# Effective resistivity of a line that loses area to a conformal barrier

A barrier that lines a trench takes up part of the cross-section and leaves a smaller metal core to carry the current. We find the current in that core, compute the resistance of the line, and express it as an effective resistivity referred to the full trench area.

## Premises and conventions

The trench has width $w$, height $h$ and length $L$. The coordinate $x$ runs across it from $0$ to $w$, $y$ runs from the floor at $0$ to the top surface at $h$, and $z$ runs along the line from $0$ to $L$. Both $w$ and $h$ are outer dimensions, so they include the barrier. The word *barrier* stands for the whole lining, whether it is a diffusion barrier, an adhesion layer or a stack, and $t$ is its total thickness.

1. **Geometry.** The trench is straight, with the same rectangular cross-section along its length. The barrier has a uniform thickness $t$ on both sidewalls and on the floor, with sharp interfaces and square corners, and it does not cover the top. Metal fills the remaining space without voids, which requires $w>2t$ and $h>t$.
2. **Insulating surroundings.** No current flows in the barrier, in the surrounding dielectric or through the top surface.
3. **Ohmic core.** The metal obeys the local law $\mathbf J=\mathbf E/\rho$, where $\mathbf J$ is the current density and $\mathbf E$ the electric field. The resistivity $\rho$ is a positive scalar, uniform over the core. It is an input that describes the metal in this particular core, and it is held fixed when dimensions are varied unless stated otherwise.
4. **Steady current and ideal contacts.** The current is constant in time. The end faces of the core are equipotentials, at potential $V$ for $z=0$ and at zero for $z=L$.

## Step 1: The current density in the core

In a steady state, charge conservation gives $\nabla\cdot\mathbf J=0$, and the field derives from a potential, $\mathbf E=-\nabla\phi$. With uniform $\rho$, these two relations and Ohm's law combine into Laplace's equation:

$$\nabla^2\phi=0. \tag{1}$$

Premise 4 fixes $\phi$ on the two end faces. Premise 2 requires the normal derivative $\partial\phi/\partial n$ to vanish on the four long faces, because no current crosses them. Consider the potential

$$\phi=V\left(1-\frac{z}{L}\right). \tag{2}$$

It is linear in $z$, so it satisfies Eq. (1), and it takes the required values at both ends. Its gradient points along the line, so its normal derivative vanishes on the long faces.

To show that there is no second solution, let $u$ be the difference between two solutions. Then $\nabla^2u=0$ in the core, $u=0$ on the end faces, and $\partial u/\partial n=0$ on the long faces. Green's first identity over the core volume $\Omega$ gives

$$\int_\Omega|\nabla u|^2\,d\Omega=\oint u\,\frac{\partial u}{\partial n}\,dS-\int_\Omega u\,\nabla^2u\,d\Omega=0.$$

Hence $u$ is constant, and the constant is zero because $u$ vanishes at the ends. Equation (2) is therefore the solution, and the current density is uniform over the core:

$$J_z=-\frac{1}{\rho}\frac{\partial\phi}{\partial z}=\frac{V}{\rho L}. \tag{3}$$

## Step 2: The conducting area and the resistance

By premise 1 the core occupies $t<x<w-t$ and $t<y<h$. The width loses two barrier thicknesses and the height loses one, so the core area is

$$A_c=(w-2t)(h-t). \tag{4}$$

The barrier consists of two sidewall strips, each of area $th$, and a floor strip of area $t(w-2t)$ between them. Its area is

$$A_b=2th+t(w-2t)=t(w+2h)-2t^2. \tag{5}$$

The term $-2t^2$ removes the double counting of the two bottom corners. Expanding Eq. (4) confirms that $A_c+A_b=wh$.

The current is the integral of Eq. (3) over the core:

$$I=\int_t^h\!\int_t^{w-t}J_z\,dx\,dy=\frac{V(w-2t)(h-t)}{\rho L}.$$

The resistance $R=V/I$ follows:

$$R=\frac{\rho L}{(w-2t)(h-t)}. \tag{6}$$

## Step 3: Referring the resistance to the full trench

Define the effective resistivity $\rho_{\mathrm{eff}}$ as the resistivity of a uniform conductor that fills the whole trench and has the same resistance as the real line:

$$R\equiv\rho_{\mathrm{eff}}\,\frac{L}{wh}. \tag{7}$$

Equating Eqs. (6) and (7) cancels the length and gives the result, valid under premises 1 to 4:

$$\boxed{\rho_{\mathrm{eff}}=\rho\,\frac{wh}{(w-2t)(h-t)}} \tag{8}$$

A resistance calculation thus pairs $\rho$ with the core area, or $\rho_{\mathrm{eff}}$ with the trench area. Pairing $\rho_{\mathrm{eff}}$ with the core area would count the barrier twice.

Introduce the metal fraction $f=A_c/(wh)$ and the penalty factor $K=\rho_{\mathrm{eff}}/\rho$. Dividing the numerator and denominator of Eq. (8) by $wh$ gives

$$K=\frac1f=\frac{1}{(1-a)(1-b)},\qquad a=\frac{2t}{w},\quad b=\frac{t}{h}. \tag{9}$$

Here $a$ is the fraction of the width lost to the sidewalls and $b$ is the fraction of the height lost to the floor. The penalty does not depend on $\rho$, and it is unchanged when $w$, $h$ and $t$ shrink by a common factor. Shrinking the trench at fixed $t$ increases $a$ and $b$ and therefore raises the penalty.

## Consequences for line design

### Thin barriers

For $t>0$, both $a$ and $b$ lie between 0 and 1, so each factor in Eq. (9) expands as a convergent geometric series. Multiplying the two series gives

$$K=1+(a+b)+(a^2+ab+b^2)+\dots \tag{10}$$

Every term is positive, so the first-order estimate $1+2t/w+t/h$ is a lower bound on $K$. The ratio of its sidewall term to its floor term is $a/b=2h/w$. The sidewalls therefore contribute more than the floor when $h>w/2$.

### Sensitivity to dimensions

Taking the logarithm of Eq. (6) and differentiating at fixed $\rho$ and $L$ gives

$$\frac{dR}{R}=-\frac{dw}{w-2t}-\frac{dh}{h-t}+\left(\frac{2}{w-2t}+\frac{1}{h-t}\right)dt. \tag{11}$$

The coefficient of $dt$ is more than twice the magnitude of the coefficient of $dw$. A small increase in barrier thickness therefore adds more than twice as much resistance as an equal decrease in trench width.

### Divergence as the core closes

Write $w=2t+\delta$, where $\delta$ is the core width. Equation (8) becomes

$$\rho_{\mathrm{eff}}=\rho\,\frac{h}{h-t}\left(1+\frac{2t}{\delta}\right). \tag{12}$$

At fixed $h$ and $t>0$, the effective resistivity diverges as $1/\delta$ when $w$ approaches $2t$ from above. If $\rho$ is allowed to vary with $\delta$ but stays above some positive value, Eq. (12) evaluated with that value is a lower bound, so $\rho_{\mathrm{eff}}$ still diverges. In the opposite limit of a wide line, $K$ falls to $h/(h-t)$, which is the penalty of the floor layer alone.

### Minimum width for a given penalty

Suppose the design requires $K\le K_{\max}$. By Eq. (9), this means $1-2t/w\ge h/[K_{\max}(h-t)]$. A finite width can meet the requirement if $K_{\max}>h/(h-t)$, and solving for $w$ then gives

$$w\ge w_{\min}=\frac{2t\,K_{\max}(h-t)}{K_{\max}(h-t)-h}. \tag{13}$$

## The effect of a conducting barrier

To measure the effect of premise 2, give the barrier a finite uniform resistivity $\rho_b$ and let the end contacts cover it as well. The potential of Eq. (2) satisfies Laplace's equation in both materials and is continuous between them. It drives no current across their interfaces, which are parallel to $z$, so it solves this problem too.

The core and the barrier then carry currents $VA_c/(\rho L)$ and $VA_b/(\rho_bL)$. Adding these currents and applying the definition in Eq. (7) gives a modified effective resistivity $\rho'_{\mathrm{eff}}$:

$$\frac{1}{\rho'_{\mathrm{eff}}}=\frac{f}{\rho}+\frac{1-f}{\rho_b}. \tag{14}$$

Multiplying by $\rho_{\mathrm{eff}}=\rho/f$ yields

$$\frac{\rho_{\mathrm{eff}}}{\rho'_{\mathrm{eff}}}=1+\varepsilon,\qquad \varepsilon=\frac{\rho}{\rho_b}\,(K-1). \tag{15}$$

The quantity $\varepsilon$ is the ratio of barrier current to core current. Equation (8) exceeds the conducting-barrier value by this fraction, so it is an upper bound on $\rho'_{\mathrm{eff}}$. As $w$ approaches $2t$, $f$ tends to zero and Eq. (14) tends to the finite value $\rho_b$. The divergence in Eq. (12) is thus a consequence of the insulating barrier.

The curves for the insulating and the conducting barrier nearly coincide in wide lines but separate as the trench narrows toward $2t$, where the first diverges and the second approaches $\rho_b$. They show the effective resistivity against $w$ for $h$ = 30 nm and $t$ = 0.3 nm, with assumed resistivities $\rho$ = 100 Ω·nm and $\rho_b$ = 2000 Ω·nm. The first-order estimate from Eq. (10) follows Eq. (8) closely at large widths, but it always lies below it and misses the divergence.

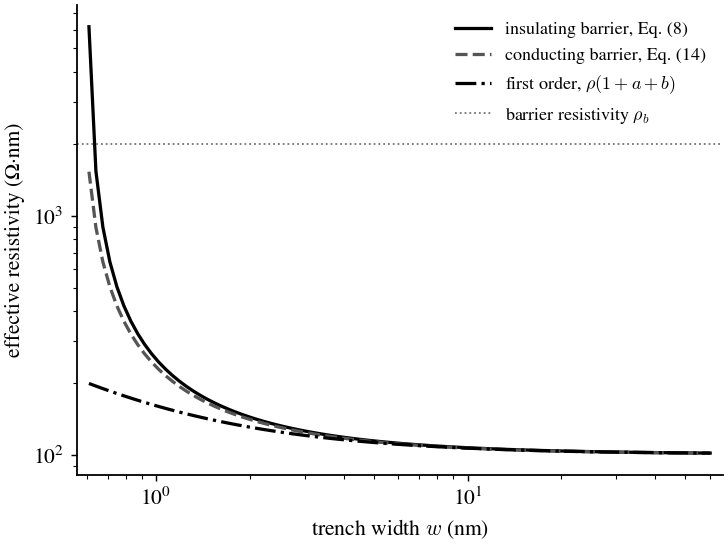

## Numerical illustration

Consider a model of a ruthenium line in a trench 12 nm wide and 30 nm high, with a non-conducting adhesion layer 0.3 nm thick and a length of 1000 nm. For the core we take an assumed resistivity of 100 Ω·nm, where 10 Ω·nm equals 1 µΩ·cm. The resistivities and resistances below belong to this model and are not measured properties of ruthenium. The areas and the penalty factor follow from the geometry alone.

| Quantity | Obtained from | Value |
|---|---|---|
| Core width | $w-2t$ | 11.4 nm |
| Core height | $h-t$ | 29.7 nm |
| Trench area | $wh$ | 360 nm² |
| Core area $A_c$ | Eq. (4) | 338.6 nm² |
| Adhesion-layer area $A_b$ | Eq. (5) | 21.4 nm² |
| Metal fraction $f$ | $A_c/(wh)$ | 0.9405 |
| Penalty factor $K$ | Eq. (9) | 1.063 |
| Effective resistivity $\rho_{\mathrm{eff}}$ | Eq. (8) | 106.3 Ω·nm |
| Line resistance $R$ | Eq. (6) | 295.4 Ω |
| Resistance with no lining | $\rho L/(wh)$ | 277.8 Ω |

The first-order terms of Eq. (10) assign a penalty of 5.0 % to the sidewalls and 1.0 % to the floor. Their sum, 6.0 %, lies below the full penalty of 6.33 %, as the lower bound requires.

By Eq. (11), thickening the layer by 0.1 nm raises the resistance by 2.1 % to first order. For a design limit on $K$ of 1.1, Eq. (13) allows the trench to narrow to 7.34 nm at the same height and layer thickness. The divergence lies at a width of 0.6 nm.

If the layer conducts with an assumed resistivity of 2000 Ω·nm, Eq. (15) gives an $\varepsilon$ of 0.32 %, and the effective resistivity is 106.0 Ω·nm. With the non-conducting layer of the model, the loss of 5.95 % of the trench area raises the resistivity from 100 Ω·nm in the core to an effective **106.3 Ω·nm**.